# Which vibronic coupling constants does symmetry allow?

**Student:** My two-state model of pyrazine has a $B_{3u}$ state $S_1$, a $B_{2u}$ state $S_2$ and the $b_{1g}$ mode 10a. I am told that 10a couples the two states but has no linear term within either of them. Why can't I give it both?

**Lecturer:** Because the potential matrix must transform consistently when the molecule is rotated or reflected. Let us set down what we assume.

1. $\hat H(Q)$ is the spin-free Hamiltonian at fixed nuclei: electronic kinetic energy plus all Coulomb terms. The reference geometry $Q=0$ has a finite point group $G$, and nuclei exchanged by $G$ have equal charge and mass.
2. The $Q_i$ are real, dimensionless normal coordinates of a harmonic reference field that is invariant under $G$. An operation $g$ turns $Q$ into $gQ=M(g)Q$, with $M(g)$ orthogonal.
3. The $\varphi_n$ are real, orthonormal eigenfunctions of $\hat H(0)$, and they stay fixed when $Q$ changes. Each degenerate level is included with all its partners.
4. The matrix elements $W_{nm}(Q)=\langle\varphi_n|\hat H(Q)|\varphi_m\rangle$ are twice continuously differentiable at $Q=0$.

Since $W_{nm}(0)=E_n\delta_{nm}$, Taylor's theorem gives, to second order,

$$W_{nm}(Q)=E_n\delta_{nm}+\sum_i c_i^{(nm)}Q_i+\frac12\sum_{ij}\gamma_{ij}^{(nm)}Q_iQ_j,\qquad \gamma_{ij}^{(nm)}=\gamma_{ji}^{(nm)} .$$

For a nondegenerate state we write $\kappa_i^{(n)}=c_i^{(nn)}$, the intrastate constant. For two different states we write $\lambda_i^{(nm)}=c_i^{(nm)}$, the interstate constant. The coordinates are dimensionless, so all these constants are energies.

## How the matrix transforms

**Student:** A distorted molecule may have lost some of its symmetry. How can $G$ still say anything about $W(Q)$ at $Q\neq0$?

**Lecturer:** It relates one distorted geometry to another. Apply $g$ to the electrons and to the nuclear displacements together. All distances stay the same, and the nuclei that change places have equal charges. The energy expression is therefore unchanged. Let $P_g$ act on electronic functions by $(P_g\varphi)(\mathbf r)=\varphi(g^{-1}\mathbf r)$. The joint invariance then reads

$$P_g\,\hat H(Q)\,P_g^{-1}=\hat H(gQ).$$

At $Q=0$ this says that $P_g$ commutes with $\hat H(0)$. Hence $P_g$ mixes functions within one level:

$$P_g\varphi_m=\sum_k\varphi_k D_{km}(g).$$

The functions are real and orthonormal, so $D(g)$ is real and orthogonal, and $D(g^{-1})=D(g)^T$. Consequently $P_g^{-1}\varphi_m=\sum_l D_{ml}(g)\varphi_l$. Insert this on both sides of the matrix element:

$$W_{nm}(gQ)=\langle P_g^{-1}\varphi_n|\hat H(Q)|P_g^{-1}\varphi_m\rangle=\sum_{kl}D_{nk}(g)\,W_{kl}(Q)\,D_{ml}(g).$$

In matrix form, $W(gQ)=D(g)W(Q)D(g)^T$. The selection rules follow from this line.

## The linear constants

**Student:** Then I compare powers of $Q$?

**Lecturer:** Yes. The terms linear in $Q_j$ give

$$\sum_i c_i^{(nm)}M_{ij}(g)=\sum_{kl}D_{nk}(g)D_{ml}(g)\,c_j^{(kl)} .$$

Multiply by $M_{pj}(g)$ and sum over $j$. Orthogonality of $M$ leaves

$$c_p^{(nm)}=\sum_{klj}D_{nk}(g)D_{ml}(g)M_{pj}(g)\,c_j^{(kl)} .$$

Choose the level of $n$, the level of $m$ and the set of partner modes containing $p$. Call the representations they carry $\Gamma_n$, $\Gamma_m$ and $\Gamma_i$. Collect the corresponding constants in a vector $c$, and let $T(g)$ be the direct product of the three matrices. The equation becomes $c=T(g)c$ for every $g$. Averaging over the group gives

$$c=\Pi c,\qquad \Pi=\frac1{|G|}\sum_{g}T(g).$$

**Student:** Averaging an identity tells me nothing new.

**Lecturer:** It tells you when the solution must be zero. Multiplication by a fixed group element reorders the sum, so $T(g)\Pi=\Pi$ and therefore $\Pi^2=\Pi$. Also $T(g)^T=T(g^{-1})$, so $\Pi^T=\Pi$. Thus $\Pi$ is an orthogonal projector, and its rank equals its trace:

$$\operatorname{rank}\Pi=\frac1{|G|}\sum_g\chi_n(g)\chi_i(g)\chi_m(g).$$

By character orthogonality, the right-hand side counts how often the totally symmetric representation occurs in $\Gamma_n\otimes\Gamma_i\otimes\Gamma_m$. If the count is zero, then $\Pi=0$ and $c=0$. This is the linear selection rule:

$$c_i^{(nm)}\neq0\quad\Longrightarrow\quad \Gamma_n\otimes\Gamma_i\otimes\Gamma_m\supset\Gamma_{\rm sym}.$$

**Student:** And for one nondegenerate state?

**Lecturer:** Its real character is $\pm1$, so $\chi_n(g)^2=1$. The condition reduces to $\Gamma_i\supset\Gamma_{\rm sym}$. For a mode belonging to an irreducible representation, this means that the mode is totally symmetric. So $\kappa_i^{(n)}$ vanishes for every other mode.

## The quadratic constants

**Student:** Does the square of a forbidden mode also disappear?

**Lecturer:** Not by the same condition. Compare the quadratic terms and use the orthogonality of $M$ twice:

$$\gamma_{ij}^{(nm)}=\sum_{klpq}D_{nk}(g)D_{ml}(g)M_{ip}(g)M_{jq}(g)\,\gamma_{pq}^{(kl)} .$$

The averaging argument now applies with a product of four matrices, so

$$\gamma_{ij}^{(nm)}\neq0\quad\Longrightarrow\quad \Gamma_n\otimes\Gamma_i\otimes\Gamma_j\otimes\Gamma_m\supset\Gamma_{\rm sym}.$$

For $n=m$ nondegenerate and $i=j$ nondegenerate, the four characters multiply to $1$. A diagonal $Q_i^2$ term is therefore allowed for a mode whose diagonal linear term is forbidden.

## A degenerate state as a stress test

**Student:** You keep saying "nondegenerate". What changes for an $E$ state in $C_{3v}$?

**Lecturer:** The product $E\otimes E=A_1\oplus A_2\oplus E$ contains more than the totally symmetric representation. So an $e$ mode may have a linear term within the level. Take states that transform as $(x,y)$ and mode components $(Q_x,Q_y)$ that transform in the same way. The allowed matrix is

$$W^{(1)}=k\begin{pmatrix}Q_x&-Q_y\\-Q_y&-Q_x\end{pmatrix}.$$

To check it, write its first row as the complex number $Q_x-iQ_y$. Rotating the states by $\theta$ multiplies that number by $e^{2i\theta}$. Rotating the mode multiplies it by $e^{-i\theta}$. The two factors agree for $\theta=2\pi/3$, because $e^{3i\theta}=1$. The reflection $y\to-y$ reverses the off-diagonal elements on both sides. This is the linear Jahn-Teller coupling.

**Student:** The product also contains $A_2$. Does an $a_2$ mode couple too?

**Lecturer:** Here the arrow in the rule matters: containing $\Gamma_{\rm sym}$ is necessary, not sufficient. The $A_2$ part of $E\otimes E$ is carried by the antisymmetric matrix

$$J=\begin{pmatrix}0&1\\-1&0\end{pmatrix},\qquad D(g)JD(g)^T=\det D(g)\,J .$$

But $\hat H$ is Hermitian and our functions are real, so $W$ is symmetric. The coefficient of $J$ is zero, and the $a_2$ mode has no linear term in this level.

## Back to pyrazine

**Student:** Now show me $D_{2h}$ without a large character table.

**Lecturer:** Each of its eight operations changes the signs of the coordinates:

$$(x,y,z)\to(s_xx,s_yy,s_zz),\qquad s_x,s_y,s_z=\pm1 .$$

We use the axis convention in which $B_{3u}$, $B_{2u}$ and $B_{1u}$ transform as $x$, $y$ and $z$. The characters we need are

| Representation | Character |
|---|---|
| $A_g$ | $1$ |
| $B_{3u}$, state 1 | $s_x$ |
| $B_{2u}$, state 2 | $s_y$ |
| $B_{1g}$, mode 10a | $s_xs_y$ |

The average of a product of signs over the group is $1$ if each sign occurs an even number of times. Otherwise it is $0$, because the sum over an unpaired sign vanishes. Write $Q_c$ for mode 10a and $Q_s$ for one $a_g$ mode:

| Constant | Product of characters | Average | Verdict |
|---|---|---|---|
| $\lambda_c^{(12)}$ | $s_x(s_xs_y)s_y$ | $1$ | allowed |
| $\kappa_c^{(1)}$ | $s_x(s_xs_y)s_x$ | $0$ | zero |
| $\kappa_s^{(1)}$ | $s_x\cdot1\cdot s_x$ | $1$ | allowed |
| $\lambda_s^{(12)}$ | $s_x\cdot1\cdot s_y$ | $0$ | zero |
| $\gamma_{cc}^{(12)}$ | $s_x(s_xs_y)^2s_y$ | $0$ | zero |
| $\gamma_{sc}^{(12)}$ | $s_x\cdot1\cdot(s_xs_y)s_y$ | $1$ | allowed |

Replacing state 1 by state 2 in the intrastate rows gives the same verdicts. For a general mode, $\lambda_i^{(12)}$ requires $\chi_i=s_xs_y$, which is $B_{1g}$.

**Student:** "Allowed" is cheap. Give me an integral that is not zero.

**Lecturer:** Take a model electron in the $xy$ plane, in units with $\hbar=m=1$. Its motion along $z$ is held in a real even factor whose square integrates to one. Let

$$\hat H=-\frac12\left(\partial_x^2+\partial_y^2\right)+\frac12\left(a^2x^2+b^2y^2\right)+f\,xy\,Q_c+w\,x^2Q_s,\qquad a,b>0 .$$

The factors $xy$ and $Q_c$ change sign together, while $x^2$ and $Q_s$ do not change. So the joint invariance holds. Two eigenfunctions at $Q=0$ are

$$\varphi_1=\sqrt{\frac{2a^{3/2}b^{1/2}}{\pi}}\;x\,e^{-(ax^2+by^2)/2},\qquad
\varphi_2=\sqrt{\frac{2a^{1/2}b^{3/2}}{\pi}}\;y\,e^{-(ax^2+by^2)/2}.$$

They have the labels $B_{3u}$ and $B_{2u}$. The product of their prefactors is $2ab/\pi$, and $\int x^2e^{-ax^2}dx=\sqrt\pi/(2a^{3/2})$. Hence

$$\lambda_c^{(12)}=f\,\frac{2ab}{\pi}\cdot\frac{\sqrt\pi}{2a^{3/2}}\cdot\frac{\sqrt\pi}{2b^{3/2}}=\frac{f}{2\sqrt{ab}} .$$

For the same mode, $\kappa_c^{(1)}=f\langle\varphi_1|xy|\varphi_1\rangle=0$, since the integrand is odd in $y$. The $a_g$ mode does the reverse: $\kappa_s^{(1)}=3w/(2a)$ and $\kappa_s^{(2)}=w/(2a)$, while $\lambda_s^{(12)}=0$.

**Student:** I could replace $\varphi_1$ by $-\varphi_1$. Then $\lambda_c^{(12)}$ changes sign.

**Lecturer:** It does, and so does $\gamma_{sc}^{(12)}$. Their vanishing does not depend on that choice. Neither do the eigenvalues, since the off-diagonal element enters them squared.

## Numerical illustration

**Student:** Then put numbers into the pyrazine matrix.

**Lecturer:** We use a two-mode model with the symmetry labels of pyrazine and assumed parameters. We also assume that both states have the same diagonal quadratic constants, $\omega_s$ and $\omega_c$. Abbreviating $\lambda=\lambda_c^{(12)}$, $\gamma=\gamma_{sc}^{(12)}$ and $\kappa_n=\kappa_s^{(n)}$, the rules leave

$$W=\left(\frac{\omega_s}{2}Q_s^2+\frac{\omega_c}{2}Q_c^2\right)\mathbf 1+
\begin{pmatrix}E_1+\kappa_1Q_s&(\lambda+\gamma Q_s)Q_c\\(\lambda+\gamma Q_s)Q_c&E_2+\kappa_2Q_s\end{pmatrix}.$$

The factor $\frac12$ in the expansion is cancelled in the mixed term, because $\gamma_{sc}$ and $\gamma_{cs}$ both contribute. The difference of the eigenvalues is

$$\Delta=\sqrt{\left[E_2-E_1+(\kappa_2-\kappa_1)Q_s\right]^2+4(\lambda+\gamma Q_s)^2Q_c^2}.$$

At $Q_c=0$ the off-diagonal element vanishes. For $\kappa_1\neq\kappa_2$ the states then cross at

$$Q_s^\times=\frac{E_2-E_1}{\kappa_1-\kappa_2}.$$

If also $\lambda+\gamma Q_s^\times\neq0$, the gap opens linearly in every direction of the $(Q_s,Q_c)$ plane. The crossing is a conical intersection.

The assumed values are:

| Parameter | Value |
|---|---|
| $E_1$ | 4.0 eV |
| $E_2$ | 4.9 eV |
| $\kappa_1$ | −0.1 eV |
| $\kappa_2$ | 0.1 eV |
| $\lambda$ | 0.2 eV |
| $\gamma$ | 0.01 eV |
| $\omega_s$ | 0.07 eV |
| $\omega_c$ | 0.12 eV |

**Student:** So the crossing is at $Q_s^\times$ = −4.50. There I displace mode 10a by $Q_c$ = 0.5.

**Lecturer:** The effective linear coupling at that point is $\lambda+\gamma Q_s^\times$ = 0.155 eV. The two diagonal elements are equal, so the gap is

$$\Delta=2\left|\lambda+\gamma Q_s^\times\right||Q_c| ,$$

which gives 0.155 eV. The adiabatic energies are 5.096 eV and 5.251 eV.

**Student:** And at the opposite displacement of 10a?

**Lecturer:** The same two energies. Reflection $x\to-x$ takes $Q_c$ to $-Q_c$ and has $D=\operatorname{diag}(-1,1)$, so $W(Q_s,-Q_c)=D\,W(Q_s,Q_c)\,D^T$. An orthogonal transformation preserves eigenvalues. A term $\kappa_cQ_c$ with $\kappa_c\neq0$ on the diagonal would change sign under the reflection, while $D$ leaves diagonal elements unchanged. That is why mode 10a can couple your two states linearly but cannot have a linear term within either one.

$Q_c$ is varied here at fixed $Q_s=Q_s^\times$ = −4.50, with the assumed constants of the table; since $W_{11}=W_{22}$ there, the two eigenvalues are $W_{11}\pm W_{12}$. The curves cross at $Q_c=0$, and on each side the higher one is the upper adiabatic state. Changing the sign of $Q_c$ exchanges the two curves but leaves the pair of energies the same.

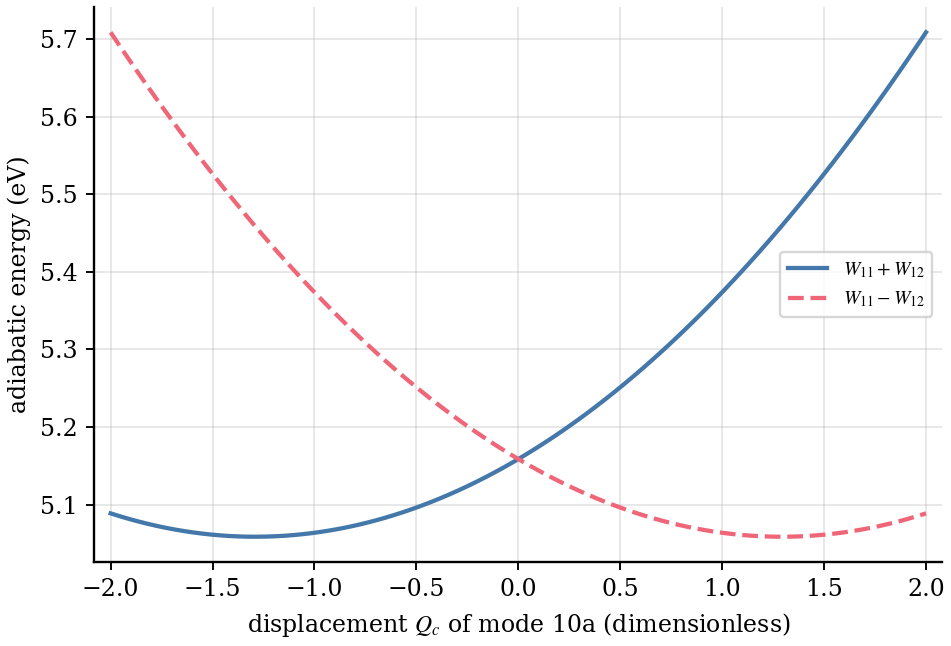

